# Half-order growth caused by self-generated product inhibition

## Statement

A film grows by deposition events at the rate $R$, counted per unit area and unit time. The precursor has concentration $c$ at the surface, the volatile product has concentration $c_p$ there, and the surface rate law is

$$R=\frac{k\,c}{1+K c_p}. \tag{1}$$

Here $k$ is the rate coefficient of the bare surface, a velocity, and $K$ is the adsorption constant of the product, a volume. Each event releases $\nu$ product molecules, which leave through a gas film with transfer coefficient $h_p$, also a velocity.

**Premises.** The state is steady. The product flux is linear in the concentration difference across the film. The gas outside the film contains no product, and the precursor is undepleted, so $c$ equals its feed value.

**Result.** With the dimensionless inhibition number

$$\beta=\frac{K\nu k c}{h_p},$$

the growth rate is

$$R=\frac{h_p}{2\nu K}\left(\sqrt{1+4\beta}-1\right). \tag{2}$$

For $\beta\to0$ it tends to $R=kc$, which is first order in the precursor. For $\beta\to\infty$ it tends to

$$R_\infty=\sqrt{\frac{k\,c\,h_p}{K\nu}}, \tag{3}$$

which is half order in the precursor and half order in the film coefficient. The local orders at any $\beta$ are

$$n_c=\frac{\partial\ln R}{\partial\ln c}=\frac{1+Kc_p}{1+2Kc_p},\qquad n_h=\frac{\partial\ln R}{\partial\ln h_p}=\frac{Kc_p}{1+2Kc_p},\qquad n_c+n_h=1. \tag{4}$$

**Consequence.** A half order in the precursor does not establish dissociative adsorption. Law (1) is first order in $c$ at fixed $c_p$, and it yields half order once the product that growth itself creates controls the free surface.

## Setting: ethylene in oxide growth from TEOS

The model system grows oxide from tetraethoxysilane (TEOS), $\mathrm{Si(OC_2H_5)_4}$. In the assumed overall reaction, one TEOS molecule gives one $\mathrm{SiO_2}$ unit, 4 molecules of ethylene, $\mathrm{C_2H_4}$, and water.

One event deposits one $\mathrm{SiO_2}$ unit and releases $\nu=$ 4 ethylene molecules. Ethylene is taken as the inhibitor, and water is taken to leave without blocking sites.

The temperature is 1000 K and the TEOS partial pressure is 20 Pa. The ideal-gas law $c=p/(k_BT)$ gives $c=$ 1.45 × 10²¹ $\mathrm{m^{-3}}$. The remaining parameters are assumed:

| Quantity | Assumed value |
|---|---|
| bare-surface coefficient $k$ | 0.03 m/s |
| ethylene adsorption constant $K$ | 10⁻¹⁸ $\mathrm{m^3}$ |
| ethylene film coefficient $h_p$ | 2 m/s |
| TEOS film coefficient $h_A$ | 1 m/s |
| density of $\mathrm{SiO_2}$ units in the film, $N$ | 2.2 × 10²² $\mathrm{cm^{-3}}$ |

The thickness grows at $G=R/N$. All readings quoted below are values of this model, computed from its rate law and its product balance. They are not measurements on a real reactor.

At the reference state $\beta=$ 86.9, and equation (2) gives $G=$ 0.201 nm/s. The ethylene pressure at the surface is 0.122 Pa, so $Kc_p=$ 8.84. The local order in TEOS is $n_c=$ 0.527.

The question for the worked error is this: what is the growth rate if the gas-side film is thinned so that both film coefficients rise fourfold, at unchanged temperature and TEOS pressure?

## Wrong attempt: half order read as dissociation

**This attempt is wrong, and so is its answer.**

Doubling the TEOS pressure at fixed film coefficients raises the growth rate from 0.201 to 0.288 nm/s. The order over this step is

$$\frac{\ln(R_2/R_1)}{\ln 2}=$$

0.523, which the attempt rounds to $1/2$.

"Half order means that the precursor splits into two fragments on adsorption. Each fragment takes one site, and adsorption is in equilibrium with recombination:

$$K_A c\,(1-\theta)^2=\theta^2,\qquad \theta=\frac{\sqrt{K_Ac}}{1+\sqrt{K_Ac}}. \tag{W1}$$

Growth is proportional to the fragment coverage $\theta$. At low coverage this becomes

$$R=k_d\sqrt{c}, \tag{W2}$$

where $k_d$ contains surface constants and nothing else. The reference reading fixes $k_d$. Neither temperature nor TEOS pressure changes when the gas film is thinned, so the growth rate stays at 0.201 nm/s."

**Wrong answer:** 0.201 nm/s, with no effect of the gas film.

## The symptom

With both film coefficients raised fourfold, the model reads 0.381 nm/s. The growth rate has changed by a factor of 1.90, although temperature and TEOS concentration are the same.

To fit this reading, the constant $k_d$ in (W2) would have to change by that same factor. A constant built from surface properties cannot depend on the thickness of a gas film. Depletion of TEOS cannot rescue (W2) either, because the precursor is undepleted by premise, in the first run as in the second.

A second symptom was rounded away. Differentiating (W1) gives

$$\frac{d\ln\theta}{d\ln c}=\frac{1}{2\left(1+\sqrt{K_Ac}\right)}<\frac12 ,$$

so the dissociative law approaches the order $1/2$ from below. The reading of 0.523 lies above $1/2$. Equation (4) requires this side: $n_c$ falls towards $1/2$ from above as $Kc_p$ grows.

## The faulty line

The faulty line is "Half order means that the precursor splits into two fragments on adsorption."

The algebra from (W1) to (W2) is correct. It proves that equilibrated dissociative adsorption at low coverage, with growth proportional to the fragment coverage, implies half order. The attempt uses the converse, which does not follow, and equation (3) is a counterexample: there the precursor reacts in first order on the free sites, and the overall order is still one half.

The missing variable is $c_p$. When $c$ was doubled, the product concentration was not held fixed. It rose in proportion to $R$ and covered more of the surface. The reading is therefore a total derivative along the steady states of the reactor, whereas the attempt treats it as the partial derivative at fixed product concentration.

## Mended derivation

**Surface.** Ethylene adsorbs on single sites and is in adsorption equilibrium with the gas at the surface. With free fraction $\theta_v$ and ethylene coverage $\theta_p$,

$$\theta_p=Kc_p\,\theta_v,\qquad \theta_v+\theta_p=1,$$

where the coverage by precursor is neglected as a premise. Hence $\theta_v=1/(1+Kc_p)$. A precursor that reacts in first order on free sites has $R=kc\,\theta_v$, which is law (1).

**Gas film.** In the steady state the ethylene released equals the ethylene carried away:

$$\nu R=h_p\,(c_p-0),\qquad c_p=\frac{\nu R}{h_p}. \tag{5}$$

**Combination.** Inserting (5) into (1) and multiplying by the denominator gives

$$R+\frac{K\nu}{h_p}R^2=kc. \tag{6}$$

For $R\ge0$ the left side increases strictly from zero without bound, so there is one non-negative solution. It is the root with the positive sign of the square root:

$$R=\frac{-1+\sqrt{1+4\nu Kkc/h_p}}{2\nu K/h_p},$$

which is equation (2).

**Limits.** Multiplying numerator and denominator of (2) by $\sqrt{1+4\beta}+1$ gives

$$R=\frac{2kc}{1+\sqrt{1+4\beta}} .$$

This tends to $kc$ for $\beta\to0$. For $\beta\to\infty$ the denominator grows as $2\sqrt\beta$, so $R\to kc/\sqrt\beta$, which is equation (3). The distance from the limiting law is

$$R_\infty-R=\frac{h_p}{2\nu K}\left(1+2\sqrt\beta-\sqrt{1+4\beta}\right).$$

The bracket lies between 0 and 1, since $2\sqrt\beta<\sqrt{1+4\beta}<1+2\sqrt\beta$. Equation (3) therefore overestimates the rate by less than $h_p/(2\nu K)$. At the reference state the overestimate is 5.51 % of $R$.

The growth rate follows the first-order line at low TEOS pressure and bends over to the half-order line at high pressure, staying below both. The two limiting lines cross at $\beta=1$, which is a TEOS pressure of 0.230 Pa here. Plotted is $G=R/N$ from equation (2) with its two limits, at 1000 K and $h_p=$ 2 m/s, with $k$, $K$, $\nu$ and $N$ held at their values in the setting.

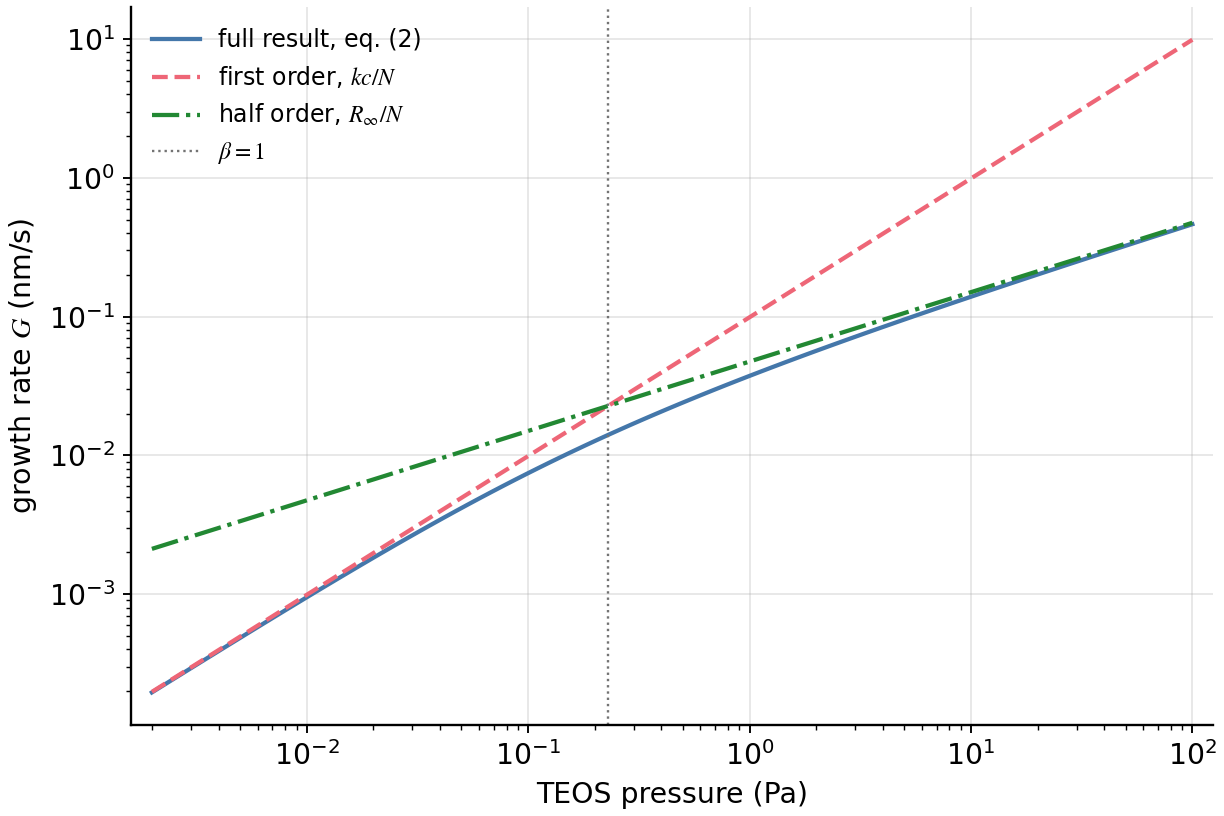

**Orders.** Differentiating (6) with respect to $\ln c$, and using $K\nu R/h_p=Kc_p$, gives

$$(1+2Kc_p)\,\frac{\partial R}{\partial\ln c}=kc=R\,(1+Kc_p).$$

Differentiating with respect to $\ln h_p$ gives

$$(1+2Kc_p)\,\frac{\partial R}{\partial\ln h_p}=\frac{K\nu}{h_p}R^2=R\,Kc_p .$$

Division by $R$ yields (4). The sum $n_c+n_h=1$ expresses a scaling property of (2): multiplying $c$ and $h_p$ by the same factor multiplies $R$ by that factor.

**Right answer.** Raising $h_p$ fourfold divides $\beta$ by the same factor, to 21.7. Equation (2) then gives 0.381 nm/s.

**Check of the undepleted precursor.** With a finite TEOS film coefficient, the surface concentration $c_s$ obeys $R=h_A(c-c_s)$. Since $R\le kc_s\le kc$, the relative depletion is at most $k/h_A$, which is 3 % here. Equation (2) is concave in $c$ and vanishes at $c=0$, so the rate falls by at most the same fraction. Raising $h_A$ fourfold divides this bound by the same factor.

## Size of the error

**Change of the gas film.** If $h_p$ is multiplied by $g$, the right rate changes by the factor

$$\rho=g\,\frac{\sqrt{1+4\beta/g}-1}{\sqrt{1+4\beta}-1},$$

while the wrong law predicts the factor 1. The relative error of the wrong answer is $1/\rho-1$. For the fourfold change in the setting it is −47.3 %. Because $n_h<1/2$, for $g>1$ the factor $\rho$ stays below $\sqrt g$, which is 2 here, so the wrong answer falls short by less than one half of the right one. Strong inhibition approaches that bound.

**Change of the precursor pressure.** The wrong law also fails when it is extrapolated to dilute TEOS at the original film coefficients. It is calibrated at the reference state:

| TEOS pressure (Pa) | Right $G$ (nm/s) | Wrong $G$ (nm/s) | Error (%) | Right local order $n_c$ |
|---|---|---|---|---|
| 20 | 0.201 | 0.201 | 0 | 0.527 |
| 2 | 0.0566 | 0.0635 | 12.2 | 0.584 |
| 0.200 | 0.0127 | 0.0201 | 58.4 | 0.736 |

Dilution lowers $\beta$ and moves the order towards one. The wrong law keeps the order at one half, so the ratio of wrong to right rate grows as $c^{-1/2}$ in the limit $c\to0$.

## Finding the intrinsic order

Let the order of the surface reaction at fixed product concentration be an unknown $m>0$, and let the gas outside the film contain product at concentration $c_f$. The surface law becomes $R=k_mc^m/(1+Kc_p)$, and the film balance becomes $c_p=c_f+\nu R/h_p$. With $b=1+Kc_f$ and $a=K\nu/h_p$,

$$R\,(b+aR)=k_mc^m .$$

Differentiation as before gives

$$n_c=m\,\frac{b+aR}{b+2aR},\qquad n_h=\frac{aR}{b+2aR},\qquad m=\frac{n_c}{1-n_h}. \tag{7}$$

Two tests follow.

**Vary the film as well as the precursor.** In the setting, the fourfold change of $h_p$ gives the step order $n_h=$ 0.461, and the doubling of $c$ gave $n_c=$ 0.523. Inserted in (7), these finite-step values give $m=$ 0.970, closer to 1 than to $1/2$. The local orders at the reference state give $m=1$ by (4).

**Add the product to the feed.** Equation (7) confines $n_c$ to the interval from $m/2$ to $m$. If $b$ is large compared with $aR$, $n_c$ tends to $m$. For $m=1$ the rate with added product is

$$R=\frac{h_p}{2\nu K}\left(\sqrt{b^2+4\beta}-b\right). \tag{8}$$

With 0.5 Pa of ethylene added at the reference state, (8) gives 0.0501 nm/s. The wrong law, which contains no ethylene, still predicts 0.201 nm/s and is too high by a factor of 4.01. Doubling the TEOS pressure in this ethylene-rich feed gives the order 0.929. An intrinsic order of $1/2$ could not exceed $1/2$ in this test, so within the rate laws considered here the reading excludes it.

A dissociating precursor with $m=1/2$ would show an order near $1/4$ under strong self-inhibition. Half order under strong self-inhibition therefore points to $m=1$, the opposite of the conclusion drawn in the wrong attempt.